\section*{Box two-moment control limit for the PCA residual statistic}

\subsection*{1. Premises and notation}

\begin{itemize}
\item One wafer gives a column vector $x$ of $p$ sensor values. Each sensor is centred and scaled by its in-control mean and standard deviation, so $x$ is dimensionless.
\item In control, $x$ is jointly Gaussian with mean $0$ and covariance $S$. The matrix $S$ is known and positive definite. Because of the scaling, $S_{ii}=1$ and $\operatorname{tr}S=p$.
\item $S$ has eigenvalues $\lambda_1\ge\dots\ge\lambda_p>0$ with orthonormal eigenvectors $v_1,\dots,v_p$.
\item The PCA model retains the first $k$ components, with $\lambda_k>\lambda_{k+1}$ and $m=p-k\ge 2$. Put $V=(v_1,\dots,v_k)$.
\item The discarded eigenvalues are renamed $l_i=\lambda_{k+i}$, $i=1,\dots,m$, so $l_1$ is the largest of them. Their power sums are
\begin{equation}
\theta_r=\sum_{i=1}^{m} l_i^{\,r},\qquad r=1,2,3 .
\label{eq:theta}
\end{equation}
\item For real $h>0$, $\chi^2_h$ denotes the distribution on $y>0$ with density
\begin{equation}
f_h(y)=\frac{y^{h/2-1}e^{-y/2}}{2^{h/2}\,\Gamma(h/2)} .
\label{eq:density}
\end{equation}
The number $h$ need not be an integer.
\item $\alpha$ is the nominal false-alarm probability per in-control wafer, $0<\alpha<1$. An alarm is raised when the statistic exceeds its limit.
\end{itemize}

\subsection*{2. The residual statistic as a weighted sum of squares}

The residual is the part of $x$ outside the retained subspace:
\begin{equation}
e=(I-VV^{T})x=\sum_{i=1}^{m} t_i\,v_{k+i},\qquad t_i=v_{k+i}^{T}x .
\end{equation}
The second form follows by expanding $x$ in the orthonormal eigenvectors and removing the first $k$ terms. Orthonormality also gives the squared prediction error
\begin{equation}
Q=e^{T}e=\sum_{i=1}^{m}t_i^2 .
\end{equation}

The scores $t_i$ are linear in $x$, hence jointly Gaussian with mean $0$. Their covariances are
\begin{equation}
\operatorname{Cov}(t_i,t_j)=v_{k+i}^{T}S\,v_{k+j}=l_j\,v_{k+i}^{T}v_{k+j}=l_j\,\delta_{ij}.
\end{equation}
Jointly Gaussian variables with zero covariance are independent. With $u_i=t_i/\sqrt{l_i}$,
\begin{equation}
Q=\sum_{i=1}^{m} l_i u_i^2,\qquad u_i\ \text{independent, standard normal}.
\label{eq:Q}
\end{equation}

\subsection*{3. Cumulants of $Q$}

For one term and $s<1/(2l)$, the Gaussian integral gives
\begin{equation}
E\,e^{s l u^2}=\int_{-\infty}^{\infty}\frac{e^{-(1-2ls)u^2/2}}{\sqrt{2\pi}}\,du=(1-2ls)^{-1/2}.
\end{equation}
By independence the generating functions multiply, so their logarithms add. For $s<1/(2l_1)$,
\begin{equation}
K_Q(s)=\ln E\,e^{sQ}=-\frac12\sum_{i=1}^{m}\ln(1-2l_is).
\label{eq:KQ}
\end{equation}
Differentiate:
\begin{equation}
K_Q'=\sum_i\frac{l_i}{1-2l_is},\quad
K_Q''=\sum_i\frac{2l_i^2}{(1-2l_is)^2},\quad
K_Q'''=\sum_i\frac{8l_i^3}{(1-2l_is)^3}.
\end{equation}
At $s=0$ these are the mean, the variance and the third central moment:
\begin{equation}
E\,Q=\theta_1,\qquad \operatorname{Var}Q=2\theta_2,\qquad \kappa_3(Q)=8\theta_3 .
\label{eq:momQ}
\end{equation}

\subsection*{4. Cumulants of the scaled chi-square}

Let $Y\sim\chi^2_h$ and $g>0$. For $s<1/(2g)$, use \eqref{eq:density} and substitute $y'=(1-2gs)y$:
\begin{equation}
E\,e^{sgY}=\int_0^\infty\frac{y^{h/2-1}e^{-(1-2gs)y/2}}{2^{h/2}\Gamma(h/2)}\,dy=(1-2gs)^{-h/2}.
\label{eq:mgfY}
\end{equation}
The logarithm is $-\tfrac h2\ln(1-2gs)$. Three derivatives at $s=0$ give
\begin{equation}
E(gY)=gh,\qquad \operatorname{Var}(gY)=2g^2h,\qquad \kappa_3(gY)=8g^3h .
\label{eq:momY}
\end{equation}

\subsection*{5. Matching two moments}

Replace $Q$ by $gY$ and require equal mean and equal variance:
\begin{equation}
gh=\theta_1,\qquad 2g^2h=2\theta_2 .
\end{equation}
Half the second equation divided by the first gives $g$. Inserting $g$ in the first gives $h$:
\begin{equation}
\boxed{\,g=\frac{\theta_2}{\theta_1}=\frac{\sum_i l_i^2}{\sum_i l_i},\qquad
h=\frac{\theta_1^2}{\theta_2}=\frac{\bigl(\sum_i l_i\bigr)^2}{\sum_i l_i^2}\,}
\label{eq:gh}
\end{equation}
Both are positive, and the solution is unique.

\textbf{Form without the discarded spectrum.} Since $\operatorname{tr}S=\sum_i\lambda_i$ and $\operatorname{tr}S^2=\sum_i\lambda_i^2$,
\begin{equation}
\theta_1=\operatorname{tr}S-\sum_{i=1}^{k}\lambda_i,\qquad
\theta_2=\sum_{i,j=1}^{p}S_{ij}^2-\sum_{i=1}^{k}\lambda_i^2 .
\label{eq:trace}
\end{equation}
The entries of $S$ and the $k$ retained eigenvalues therefore determine $g$ and $h$.

\subsection*{6. The control limit}

Let $\gamma(a,z)=\int_0^z w^{a-1}e^{-w}\,dw$ be the lower incomplete gamma function. Integrating \eqref{eq:density} with $w=y/2$ gives
\begin{equation}
P(gY>q)=1-\frac{\gamma\bigl(h/2,\;q/(2g)\bigr)}{\Gamma(h/2)} .
\label{eq:tailfit}
\end{equation}
The right side falls continuously and strictly from $1$ at $q=0$ to $0$ as $q\to\infty$. It therefore equals $\alpha$ at one point $q=Q_\alpha$:
\begin{equation}
\boxed{\,Q_\alpha=g\,\chi^2_{h;\,1-\alpha}\,},\qquad
\frac{\gamma\bigl(h/2,\;\chi^2_{h;1-\alpha}/2\bigr)}{\Gamma(h/2)}=1-\alpha .
\label{eq:limit}
\end{equation}
Here $\chi^2_{h;1-\alpha}$ is the quantile with probability $1-\alpha$ below it.

\subsection*{7. Consequences of the matching}

\textbf{Range of $g$.} Write $g=\sum_i w_il_i$ with weights $w_i=l_i/\theta_1$. The weights are positive and sum to $1$, so $g$ is a weighted mean of the discarded eigenvalues and
\begin{equation}
l_m\le g\le l_1 .
\end{equation}
If the $l_i$ are not all equal, both inequalities are strict.

\textbf{Range of $h$.} Expanding the squares gives
\begin{equation}
m\theta_2-\theta_1^2=\sum_{i<j}(l_i-l_j)^2\ge0,\qquad
\theta_1^2-\theta_2=2\sum_{i<j}l_il_j>0 .
\label{eq:lag1}
\end{equation}
Division by $\theta_2$ yields
\begin{equation}
1<h\le m .
\end{equation}
Equality $h=m$ holds if and only if all $l_i$ are equal. In that case $g=l_1$, and \eqref{eq:Q} is $l_1$ times a sum of $m$ squared standard normals. By \eqref{eq:KQ} and \eqref{eq:mgfY} this sum is $\chi^2_m$, so the limit then has false-alarm probability $\alpha$.

\textbf{Third moment.} From \eqref{eq:gh}, $g^3h=\theta_2^2/\theta_1$. Hence
\begin{equation}
\kappa_3(Q)-\kappa_3(gY)=\frac{8}{\theta_1}\bigl(\theta_1\theta_3-\theta_2^2\bigr)
=\frac{8}{\theta_1}\sum_{i<j}l_il_j(l_i-l_j)^2\ge0 .
\label{eq:k3}
\end{equation}
The last step pairs the terms: $l_il_j^3+l_i^3l_j-2l_i^2l_j^2=l_il_j(l_i-l_j)^2$. The variances agree, so for unequal $l_i$ the fitted distribution is less skewed than $Q$.

\textbf{Far tail.} Let the $l_i$ be unequal, so $g<l_1$. Put $\rho=\sqrt{q/l_1}$ and let $\varphi$ be the standard normal density. Dropping all terms of $Q$ but the first, then integrating over a unit interval on which $\varphi$ decreases, gives
\begin{equation}
P(Q>q)\ge P(l_1u_1^2>q)\ge2\int_{\rho}^{\rho+1}\varphi(u)\,du\ge2\varphi(\rho+1)
=\sqrt{\tfrac2\pi}\;e^{-q/(2l_1)-\rho-1/2}.
\end{equation}
Markov's inequality for $e^{sgY}$ and \eqref{eq:mgfY} give, for $0<s<1/(2g)$,
\begin{equation}
P(gY>q)\le(1-2gs)^{-h/2}e^{-sq}.
\end{equation}
Choose a fixed $s$ with $1/(2l_1)<s<1/(2g)$; such $s$ exists because $g<l_1$. Then, with a constant $C>0$ independent of $q$,
\begin{equation}
\frac{P(Q>q)}{P(gY>q)}\ge C\exp\!\left[\Bigl(s-\frac1{2l_1}\Bigr)q-\sqrt{\frac{q}{l_1}}\,\right]\to\infty
\qquad(q\to\infty).
\end{equation}
As $\alpha\to0$, $Q_\alpha\to\infty$. For unequal $l_i$ and all sufficiently small $\alpha$, the true false-alarm probability at $Q_\alpha$ therefore exceeds $\alpha$.

\subsection*{8. True tail for a paired spectrum}

Let $m=2n$, and let the discarded eigenvalues be $n$ distinct values $a_1,\dots,a_n$, each occurring twice. The square roots in the generating function then combine:
\begin{equation}
E\,e^{sQ}=\prod_{j=1}^{n}\frac1{1-2a_js}=\sum_{j=1}^{n}\frac{A_j}{1-2a_js},\qquad
A_j=\prod_{r\ne j}\frac{a_j}{a_j-a_r}.
\label{eq:pf}
\end{equation}
To find $A_j$, multiply by $1-2a_js$ and set $s=1/(2a_j)$; each remaining factor becomes $1/(1-a_r/a_j)$.

For $s\le0$,
\begin{equation}
\int_0^\infty e^{sq}\,\frac{e^{-q/(2a_j)}}{2a_j}\,dq=\frac1{1-2a_js}.
\end{equation}
By uniqueness of the Laplace transform, the density of $Q$ is $\sum_jA_je^{-q/(2a_j)}/(2a_j)$. Some $A_j$ are negative when $n\ge2$, but the sum is a density because it equals that of $Q$. Integration from $q$ to infinity gives
\begin{equation}
P(Q>q)=\sum_{j=1}^{n}A_j\,e^{-q/(2a_j)} .
\label{eq:exact}
\end{equation}
This expression involves no moment matching and measures the error of \eqref{eq:limit}.

\subsection*{9. Illustration: 20 etcher sensors, 4 retained components}

\textbf{Model.} Take $p=20$ and $k=4$, so $m=16$. The spectrum is assumed. The retained eigenvalues are
\begin{equation}
6.0,\quad 3.5,\quad 2.0,\quad 1.3.
\end{equation}
The discarded eigenvalues are eight assumed values, each occurring twice:
\begin{equation}
(a_1,\dots,a_8)=(0.9,\,0.8,\,0.6,\,0.5,\,0.3,\,0.25,\,0.15,\,0.1).
\end{equation}
All eigenvalues together sum to $20=\operatorname{tr}S$. By the Schur--Horn theorem a symmetric matrix with this spectrum and unit diagonal exists, so the model is consistent with the scaling in Section 1. The nominal false-alarm probability is $\alpha=0.01$.

\textbf{Power sums.} Each $a_j$ counts twice:
\begin{equation}
\theta_1=2\sum_ja_j=7.20,\qquad \theta_2=2\sum_ja_j^2=4.49,\qquad
\theta_3=2\sum_ja_j^3=3.26.
\end{equation}
The first agrees with \eqref{eq:trace}: $\operatorname{tr}S$ minus the retained eigenvalues is $7.20$.

\textbf{Scale and degrees of freedom.} From \eqref{eq:gh},
\begin{equation}
g=0.6236,\qquad h=11.55.
\end{equation}
The unequal spectrum makes $h$ smaller than $m$, as Section 7 requires.

\textbf{Limit.} Solving \eqref{eq:limit} with this non-integer $h$ gives
\begin{equation}
\chi^2_{h;1-\alpha}=25.54,\qquad Q_\alpha=g\,\chi^2_{h;1-\alpha}=15.93.
\end{equation}

\textbf{Check against the true tail.} Equation \eqref{eq:exact} with $n=8$ gives at this limit
\begin{equation}
P(Q>Q_\alpha)=0.0115,
\end{equation}
which exceeds the nominal $0.01$. Solving $P(Q>q)=\alpha$ with the same equation gives the limit of the unapproximated distribution,
\begin{equation}
q=16.22,\qquad \frac{Q_\alpha}{q}=0.982.
\end{equation}
The two-moment limit is thus slightly low in this model. The third moments have the order predicted by \eqref{eq:k3}: $\kappa_3(Q)=26.1$ and $\kappa_3(gY)=22.4$.

At large $q$ the true tail falls more slowly than the fitted one. The figure shows $P(Q>q)$ from \eqref{eq:exact} and $P(gY>q)$ from \eqref{eq:tailfit} for the assumed discarded spectrum, with $\alpha=0.01$ and $Q_\alpha=15.93$ marked. The fitted curve passes through the crossing of the two marked lines, and the true curve passes slightly above it.

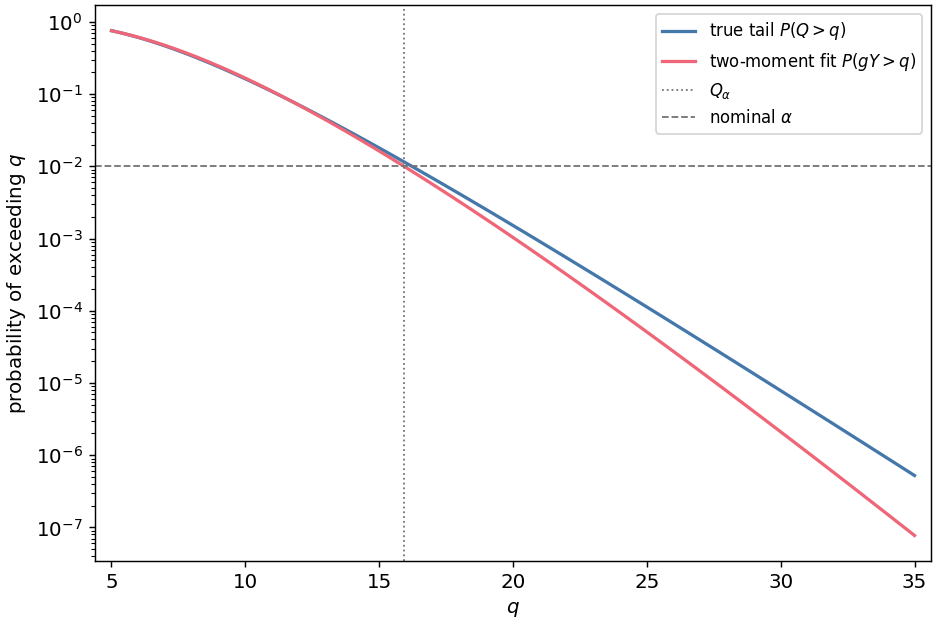

\textbf{False alarms in wafer counts.} Assume that successive in-control wafers are independent. The wafer number of the first false alarm is then geometric, with mean equal to the reciprocal of the false-alarm probability. The nominal mean is $100$ wafers; the true mean at $Q_\alpha$ is $86.9$ wafers.

\textbf{Decision.} A wafer with the made-up reading $Q=17.5$ exceeds $Q_\alpha=15.93$ and raises an alarm. It also exceeds the limit $16.22$ from the true tail, so the approximation does not change the decision.